# Ensemble gradient and redundancy in state averaging

**Problem.** Several orthonormal multiconfigurational states share one set of orbitals, and a weighted mean of their energies is made stationary.

- (a) Find the change of the mean when two states are rotated into each other.
- (b) Decide when this rotation is redundant.
- (c) Find the curvature and the ordering of weights that a minimum requires.
- (d) Show that the derivative of the mean with respect to a perturbation needs no response of the wave functions.
- (e) Find the derivative of a single state energy.
- (f) Apply the results to the three components of the $^3P$ term of carbon in a weak field.

## Premises and conventions

**P1. Hamiltonian.** The perturbation has a real strength $\lambda$. The common orbitals depend on unconstrained real parameters $\kappa_\mu$, written together as $\boldsymbol\kappa$. For every $\lambda$ and $\boldsymbol\kappa$ they generate $M$ orthonormal configurations. In this basis the Hamiltonian is a real symmetric matrix $\mathbf H(\lambda,\boldsymbol\kappa)$, twice continuously differentiable in its arguments. Any dependence of the basis on $\lambda$ at fixed $\boldsymbol\kappa$, including that which keeps the orbitals orthonormal, is part of $\mathbf H$ and hence of $\partial\mathbf H/\partial\lambda$.

**P2. States.** The states are the columns $\mathbf c_I$ of a real orthogonal $M\times M$ matrix $\mathbf C$. We write $H_{IJ}=\mathbf c_I^{\mathsf T}\mathbf H\,\mathbf c_J$ and $E_I=H_{II}$.

**P3. Weights.** The weights are constants with $w_I\ge0$ and $\sum_I w_I=1$. States outside the average have weight zero, so every sum over states runs from 1 to $M$. The state-averaged energy and the ensemble matrix $\mathbf D$ are

$$
E_{\rm SA}=\sum_I w_IE_I=\operatorname{Tr}(\mathbf D\mathbf H),\qquad
\mathbf D=\sum_I w_I\,\mathbf c_I\mathbf c_I^{\mathsf T}. \tag{1}
$$

**P4. Variations.** The states are varied by $\mathbf C\to\mathbf C\,e^{\mathbf K}$, where $\mathbf K$ is antisymmetric with $K_{JI}=-K_{IJ}=\theta_{IJ}$ for $I<J$. Since $e^{\mathbf K}$ is orthogonal, the states remain orthonormal without Lagrange multipliers. The orbital parameters and the angles together form the vector $\mathbf p$.

**P5. Stationarity.** On an interval of $\lambda$ there is a differentiable solution $\mathbf p(\lambda)$ of

$$
\frac{\partial E_{\rm SA}}{\partial p_m}=0\quad\text{for all }m. \tag{2}
$$

The reference matrix $\mathbf C$ is the solution at the value of $\lambda$ under study, so that $\mathbf K=0$ there.

## (a) Rotation of two states

Keep $\lambda$ and the orbitals fixed, and let one angle $\theta_{IJ}=\theta$ differ from zero. The exponential is then a plane rotation,

$$
\mathbf c_I'=\cos\theta\,\mathbf c_I+\sin\theta\,\mathbf c_J,\qquad
\mathbf c_J'=-\sin\theta\,\mathbf c_I+\cos\theta\,\mathbf c_J, \tag{3}
$$

and the other states are unchanged. Insert (3) into the matrix elements and use $H_{IJ}=H_{JI}$:

$$
\begin{aligned}
E_I'&=E_I\cos^2\theta+E_J\sin^2\theta+H_{IJ}\sin2\theta,\\
E_J'&=E_I\sin^2\theta+E_J\cos^2\theta-H_{IJ}\sin2\theta,\\
H_{IJ}'&=H_{IJ}\cos2\theta+\tfrac12(E_J-E_I)\sin2\theta .
\end{aligned} \tag{4}
$$

With $\cos^2\theta=1-\sin^2\theta$, the first line gives

$$
E_I'-E_I=(E_J-E_I)\sin^2\theta+H_{IJ}\sin2\theta .
$$

The sum of the first two lines is $E_I'+E_J'=E_I+E_J$, so $E_J$ changes by the opposite amount. Weighting the two changes with $w_I$ and $w_J$ gives, for any angle,

$$
\Delta E_{\rm SA}(\theta)=(w_I-w_J)\left[(E_J-E_I)\sin^2\theta+H_{IJ}\sin2\theta\right]. \tag{5}
$$

## (b) Stationarity and redundancy

The slope of (5) at $\theta=0$ is

$$
\frac{\partial E_{\rm SA}}{\partial\theta_{IJ}}=2(w_I-w_J)H_{IJ}. \tag{6}
$$

Stationarity was not used in deriving (6), which therefore holds for every $\lambda$ and $\boldsymbol\kappa$. Condition (2) now leads to two cases.

**Unequal weights.** The slope vanishes if and only if $H_{IJ}=0$. Optimising the mean therefore decouples the two states. In particular, it decouples each state of positive weight from all states outside the average.

**Equal weights.** The change (5) vanishes for every $\theta$, whatever the value of $H_{IJ}$. Condition (2) then does not determine the angle.

Call a rotation *redundant* if it leaves $\mathbf D$ unchanged, so that by (1) it leaves $E_{\rm SA}$ unchanged for every Hamiltonian. Inserting (3) into (1) gives

$$
\mathbf D'-\mathbf D=(w_I-w_J)\left[\sin^2\theta\,(\mathbf c_J\mathbf c_J^{\mathsf T}-\mathbf c_I\mathbf c_I^{\mathsf T})+\sin\theta\cos\theta\,(\mathbf c_I\mathbf c_J^{\mathsf T}+\mathbf c_J\mathbf c_I^{\mathsf T})\right]. \tag{7}
$$

The two matrices in round brackets are linearly independent, so the square bracket is nonzero whenever $\sin\theta\ne0$. Hence **the rotation of $I$ and $J$ is redundant if and only if $w_I=w_J$.**

If the weights differ but $E_I=E_J$ and $H_{IJ}=0$, the change (5) also vanishes. That rotation is not redundant: it changes $\mathbf D$, and a perturbation that splits the pair makes the mean depend on the angle.

**Choice of the undetermined angles.** At a stationary point the matrix $H_{IJ}$ is block diagonal, with one block for each group of equal weights. Each group contributes to $\mathbf D$ its common weight times the projector onto its subspace. An orthogonal transformation within the group leaves this projector unchanged.

It also preserves stationarity. By (1) and (6), the conditions (2) read $\operatorname{Tr}(\mathbf D\,\partial\mathbf H/\partial\kappa_\mu)=0$ and $[\mathbf D,\mathbf H]=0$, and the states enter both through $\mathbf D$. We may therefore adopt the convention that each block is diagonalised. All states are then eigenvectors:

$$
\mathbf H\,\mathbf c_I=E_I\,\mathbf c_I . \tag{8}
$$

## (c) Curvature and ordering of the weights

With (8) the coupling in (5) vanishes, and

$$
\boxed{\Delta E_{\rm SA}(\theta)=(w_I-w_J)(E_J-E_I)\sin^2\theta .} \tag{9}
$$

The second derivative of $\sin^2\theta$ is $2\cos2\theta$. The curvature at $\theta=0$ is thus

$$
\boxed{k_{IJ}=\frac{\partial^2E_{\rm SA}}{\partial\theta_{IJ}^2}=2(w_I-w_J)(E_J-E_I).} \tag{10}
$$

**Simultaneous rotations.** Let $\mathbf E$ be the diagonal matrix of the energies. After a general rotation, the Hamiltonian in the basis of the states is

$$
e^{-\mathbf K}\mathbf E\,e^{\mathbf K}=\mathbf E+[\mathbf E,\mathbf K]+\tfrac12[[\mathbf E,\mathbf K],\mathbf K]+O(\mathbf K^3).
$$

The first commutator has elements $(E_I-E_J)K_{IJ}$, so its diagonal vanishes. The double commutator equals $\mathbf E\mathbf K^2-2\mathbf K\mathbf E\mathbf K+\mathbf K^2\mathbf E$. Because $K_{JI}=-K_{IJ}$, its diagonal elements are $2\sum_JK_{IJ}^2(E_J-E_I)$. Multiply by $w_I/2$, sum over $I$, and collect the two terms that belong to each pair:

$$
\Delta E_{\rm SA}=\sum_{I<J}(w_I-w_J)(E_J-E_I)\,\theta_{IJ}^2+O(\mathbf K^3). \tag{11}
$$

No product of two different angles occurs at second order. The block of the Hessian that belongs to state rotations is therefore diagonal, with eigenvalues $k_{IJ}$.

**Necessary condition.** For a pair with $E_I<E_J$, equations (9) and (10) give three possibilities.

| Weights | Curvature | Behaviour along the rotation |
|---|---|---|
| $w_I>w_J$ | positive | strict local minimum at $\theta=0$ |
| $w_I=w_J$ | zero | constant; the rotation is redundant |
| $w_I<w_J$ | negative | maximum at $\theta=0$; exchanging the states lowers the mean |

A minimum admits no direction of negative curvature. It therefore requires

$$
\boxed{E_I<E_J\ \Longrightarrow\ w_I\ge w_J,} \tag{12}
$$

and the inequality between the weights must be strict if the minimum is to be strict along that rotation. It follows that, at a minimum, no state of weight zero lies below a state of positive weight.

**Sufficiency at fixed orbitals.** Number the eigenvalues so that $E_1\le\dots\le E_M$, and let $w_1\ge\dots\ge w_M$. Any other orthonormal set has the form $\mathbf c_I'=\sum_JU_{JI}\mathbf c_J$ with $\mathbf U$ orthogonal. By (8), the sum of its first $m$ energies is

$$
S_m'=\sum_{I\le m}E_I'=\sum_Ja_JE_J,\qquad a_J=\sum_{I\le m}U_{JI}^2 .
$$

The rows and columns of $\mathbf U$ are normalised, so $0\le a_J\le1$ and $\sum_Ja_J=m$. With $S_m=\sum_{J\le m}E_J$, these properties give

$$
S_m'-S_m=\sum_{J\le m}(1-a_J)(E_m-E_J)+\sum_{J>m}a_J(E_J-E_m)\ge0 .
$$

Summation by parts, with $w_{M+1}=0$, then yields

$$
E_{\rm SA}'-E_{\rm SA}=\sum_{m=1}^M(w_m-w_{m+1})(S_m'-S_m)\ge0 .
$$

Eigenvectors ordered according to (12) thus give the lowest mean attainable with the given orbitals.

## (d) The ensemble gradient

Along the stationary solution the mean depends on $\lambda$ explicitly and through $\mathbf p(\lambda)$. The chain rule gives

$$
\frac{dE_{\rm SA}}{d\lambda}=\frac{\partial E_{\rm SA}}{\partial\lambda}+\sum_m\frac{\partial E_{\rm SA}}{\partial p_m}\frac{dp_m}{d\lambda}.
$$

The derivatives $dp_m/d\lambda$ are the *response* of the orbitals and states. Each is multiplied by a factor that vanishes by (2).

The remaining partial derivative is taken at fixed $\mathbf p$, hence at fixed $\mathbf D$, and acts on $\mathbf H$ in (1). On the left, the constant weights can be taken outside the derivative. The result is

$$
\boxed{\frac{dE_{\rm SA}}{d\lambda}=\sum_Iw_I\frac{dE_I}{d\lambda}=\sum_Iw_IG_I,\qquad G_I=\mathbf c_I^{\mathsf T}\frac{\partial\mathbf H}{\partial\lambda}\mathbf c_I .} \tag{13}
$$

The right-hand side contains no response. It equals $\operatorname{Tr}(\mathbf D\,\partial\mathbf H/\partial\lambda)$, so it is unaffected by redundant rotations. Its premises are P1 to P5: it holds for equal and unequal weights, and at a saddle point as well as at a minimum.

## (e) The gradient of a single state

Let $E_I$ be a nondegenerate eigenvalue in (8), so that $\mathbf c_I$ can be chosen differentiable in $\lambda$. Differentiate $E_I=\mathbf c_I^{\mathsf T}\mathbf H\,\mathbf c_I$ along the solution. The change of the vector contributes

$$
2\,\frac{d\mathbf c_I^{\mathsf T}}{d\lambda}\mathbf H\,\mathbf c_I=E_I\,\frac{d}{d\lambda}\left(\mathbf c_I^{\mathsf T}\mathbf c_I\right)=0,
$$

by (8) and normalisation. The change of the matrix leaves

$$
\frac{dE_I}{d\lambda}=G_I+R_I,\qquad R_I=\sum_\mu g_{I\mu}\frac{d\kappa_\mu}{d\lambda},\qquad g_{I\mu}=\mathbf c_I^{\mathsf T}\frac{\partial\mathbf H}{\partial\kappa_\mu}\mathbf c_I . \tag{14}
$$

The orbital part of (2) states that $\sum_Iw_Ig_{I\mu}=0$. It does not require the separate orbital gradients $g_{I\mu}$ to vanish. A single state therefore carries a response term $R_I$, and these terms cancel in the mean:

$$
\sum_Iw_IR_I=\sum_\mu\Big(\sum_Iw_Ig_{I\mu}\Big)\frac{d\kappa_\mu}{d\lambda}=0. \tag{15}
$$

To find the response, differentiate (2) along the solution:

$$
\sum_nA_{mn}\frac{dp_n}{d\lambda}=-B_m,\qquad A_{mn}=\frac{\partial^2E_{\rm SA}}{\partial p_m\partial p_n},\qquad B_m=\frac{\partial^2E_{\rm SA}}{\partial p_m\partial\lambda}. \tag{16}
$$

Consider the row that belongs to a pair of equal weights. Its elements with all angles vanish by (11). Its elements with the orbital parameters, and its right-hand side, are derivatives of (6) and contain the factor $w_I-w_J=0$.

That row reads $0=0$, and by symmetry the corresponding column of $\mathbf A$ vanishes too. Redundant angles thus make $\mathbf A$ singular and are deleted from (16). If the remaining matrix is nonsingular, (16) determines the orbital response needed in (14).

## (f) The carbon $^3P$ term in a weak field

### Model

We use atomic units: energies are in hartree ($E_{\rm h}$) and lengths in bohr ($a_0$). The $1s^22s^2$ core is represented by a point charge $Z_{\rm c}$, an assumed parameter of the model, and its energy is taken as zero. The two $2p$ electrons move in a static electric quadrupole field of strength $\lambda\ge0$. The model Hamiltonian is nonrelativistic and spin-free:

$$
\hat H=\sum_{i=1}^2\left[-\tfrac12\nabla_i^2-\frac{Z_{\rm c}}{r_i}+\lambda\,(x_i^2-y_i^2)\right]+\frac1{r_{12}} .
$$

The orbitals $p_x,p_y,p_z$ are proportional to $x\,e^{-\zeta r}$, $y\,e^{-\zeta r}$, $z\,e^{-\zeta r}$. Their common exponent $\zeta>0$ is the single orbital parameter. With both spins up there are three determinants,

$$
\Phi_1=|p_yp_z|,\qquad\Phi_2=|p_xp_y|,\qquad\Phi_3=|p_zp_x| .
$$

They transform as the components of a vector product, so they have $L=1$ and are the spatial components of $^3P$ with $M_S=1$. They have different sets of parities under the three reflections $x\to-x$, $y\to-y$, $z\to-z$, which leave $\hat H$ unchanged. Hence $H_{IJ}=0$ for $I\ne J$ at every $\zeta$ and $\lambda$, and (6) vanishes for any weights.

### Matrix elements

The normalised radial density is $P(r)=(2\zeta)^5r^4e^{-2\zeta r}/24$. It gives $\langle1/r\rangle=\zeta/2$ and $\langle r^2\rangle=15/(2\zeta^2)$. The kinetic operator multiplies each orbital by $2\zeta/r-\zeta^2/2$, whose mean is $\zeta^2/2$.

Let $\mathbf n=\mathbf r/r$. The angular density of $p_x$ is $3n_x^2/(4\pi)$, for which $\langle n_x^2\rangle=3/5$ and $\langle n_y^2\rangle=\langle n_z^2\rangle=1/5$. The mean of $x^2-y^2$ is therefore $\tfrac25\langle r^2\rangle=3/\zeta^2$ in $p_x$. By symmetry it is $-3/\zeta^2$ in $p_y$ and zero in $p_z$.

For the repulsion, use the multipole expansion of $1/r_{12}$. Products of two $p$ orbitals are quadratic in $\mathbf n$ and so contain the orders $\ell=0$ and $\ell=2$. The Legendre polynomial of order 2 is $\tfrac32(\mathbf n_1\cdot\mathbf n_2)^2-\tfrac12$.

In the direct integral of $p_x$ and $p_y$, order 0 has the angular factor 1, and order 2 has $\tfrac32\cdot\tfrac{3+3+1}{25}-\tfrac12=-\tfrac2{25}$. The exchange density $3n_xn_y/(4\pi)$ has no monopole, and its $xy$ and $yx$ moments are both $1/5$. Its angular factor is $\tfrac32\cdot\tfrac2{25}=\tfrac3{25}$. Direct minus exchange is thus $F^{(0)}-\tfrac15F^{(2)}$, with the radial integrals

$$
F^{(\ell)}=2\int_0^\infty\!dr\,\frac{P(r)}{r^{\ell+1}}\int_0^r\!ds\,s^\ell P(s)=280\,\zeta\int_0^1\frac{t^{4+\ell}}{(1+t)^9}\,dt .
$$

The second form follows by setting $s=tr$ and integrating over $r$. It gives $F^{(0)}=93\zeta/256$ and $F^{(2)}=45\zeta/256$, so the repulsion is $21\zeta/64$ in each determinant. Adding the kinetic, core, repulsion and field terms gives

$$
E_I=\zeta^2-b\zeta+\frac{q_I\lambda}{\zeta^2},\qquad b=Z_{\rm c}-\frac{21}{64},\qquad(q_1,q_2,q_3)=(-3,0,3). \tag{17}
$$

### Stationary point and response

The mean has the form (17) with $q_I$ replaced by $\bar q=\sum_Iw_Iq_I=-3(w_1-w_3)$. Condition (2) for the exponent is

$$
2\zeta-b-\frac{2\bar q\lambda}{\zeta^3}=0. \tag{18}
$$

We follow the root that tends to $\zeta_0=b/2$ as $\lambda\to0$. Since the couplings $H_{IJ}$ vanish identically, the angles do not mix with $\zeta$ in (16). The equation for the exponent has $A=2+6\bar q\lambda/\zeta^4$ and $B=-2\bar q/\zeta^3$, so that

$$
\frac{d\zeta}{d\lambda}=\frac{\bar q\,\zeta}{\zeta^4+3\bar q\lambda}. \tag{19}
$$

Differentiating (17) with respect to $\zeta$ and subtracting (18) gives $g_I=-2(q_I-\bar q)\lambda/\zeta^3$. The two parts of (14) and the curvatures (10) are then

$$
G_I=\frac{q_I}{\zeta^2},\qquad
R_I=-\frac{2\bar q\,(q_I-\bar q)\,\lambda}{\zeta^2(\zeta^4+3\bar q\lambda)},\qquad
k_{IJ}=\frac{2(w_I-w_J)(q_J-q_I)\lambda}{\zeta^2}. \tag{20}
$$

Because $\sum_Iw_I(q_I-\bar q)=0$, the response terms cancel as (15) demands, and $dE_{\rm SA}/d\lambda=\bar q/\zeta^2$.

For equal weights, $\bar q=0$ and $\zeta=\zeta_0$. The mean is then $-b^2/4$ at every field strength, and all three rotations are redundant. Rotating states 1 and 3 by $\pi/4$, for example, makes their diagonal energies equal and creates a coupling $3\lambda/\zeta_0^2$ according to (4), while the mean stays the same. At $\lambda=0$ the curvatures vanish for any weights, which is the degenerate case of part (b).

### Numerical illustration

Take the assumed core charge $Z_{\rm c}$ = 3.5, the field strength $\lambda$ = 0.01 $E_{\rm h}/a_0^2$, and the weights $(w_1,w_2,w_3)=(\tfrac12,\tfrac13,\tfrac16)$, for which $\bar q=-1$. All the following values belong to this model.

The zero-field exponent is $\zeta_0$ = 1.58594. The field is weak in the sense that $\lambda/\zeta_0^4$ = 0.00158 is small compared with 1. The root of (18) is $\zeta$ = 1.58342, and (19) gives $d\zeta/d\lambda$ = -0.25310 in atomic units.

The table lists the energies (17) in $E_{\rm h}$ and the derivatives (20) in $a_0^2$. The last column is the central difference $[E(\lambda+\delta)-E(\lambda-\delta)]/(2\delta)$ with $\delta$ = 0.0001 $E_{\rm h}/a_0^2$, for which (18) is solved afresh at both field strengths.

| State | Weight | $E_I$ | $G_I$ | $R_I$ | $G_I+R_I$ | Central difference |
|---|---|---|---|---|---|---|
| 1 | 1/2 | -2.527157 | -1.196547 | -0.002550 | -1.199097 | -1.199097 |
| 2 | 1/3 | -2.515191 | 0 | 0.001275 | 0.001275 | 0.001275 |
| 3 | 1/6 | -2.503226 | 1.196547 | 0.005100 | 1.201647 | 1.201647 |
| Weighted mean | | -2.519180 | -0.398849 | 0 | -0.398849 | -0.398849 |

Each state needs its response term to reproduce the central difference, and the slope of state 2 consists entirely of that term. The slope of the mean is reproduced by $\sum_Iw_IG_I$ without any response.

The energies rise as the weights fall, in agreement with (12). The curvatures are $k_{12}=k_{23}=\lambda/\zeta^2$ = 0.003988 $E_{\rm h}$ and $k_{13}=4\lambda/\zeta^2$ = 0.015954 $E_{\rm h}$, with angles in radians. Together with $A$ = 1.9905 they form a diagonal Hessian with positive elements, so the stationary point is a strict local minimum.

By (9), rotating states 1 and 3 through $\pi/2$ at fixed $\zeta$ raises the mean by $2\lambda/\zeta^2$ = 0.007977 $E_{\rm h}$. The largest weight then sits on the highest state, and the curvature along this rotation has reversed to -0.015954 $E_{\rm h}$: the exchanged assignment violates (12) and is a maximum along the rotation.

The plot below follows the change (9) of the mean from $\theta_{13}=0$ to the exchange of states 1 and 3 at $\theta_{13}=\pi/2$, with $\lambda$ = 0.01 $E_{\rm h}/a_0^2$ and $\zeta$ = 1.58342 held fixed for all three curves. For $(w_1,w_3)=(\tfrac12,\tfrac16)$ the mean rises from a minimum by 0.007977 $E_{\rm h}$, and for the reversed weights $(\tfrac16,\tfrac12)$ it falls from a maximum by the same amount. For equal weights the rotation is redundant and the mean stays constant.

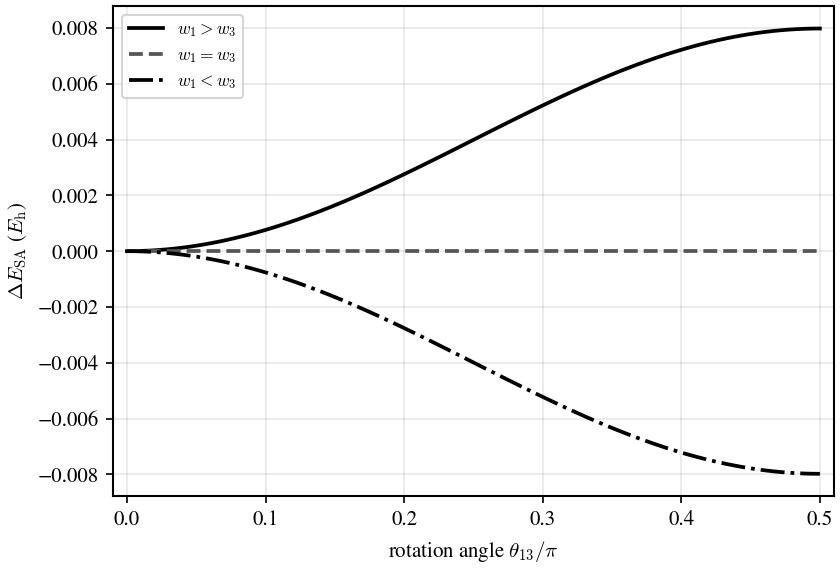

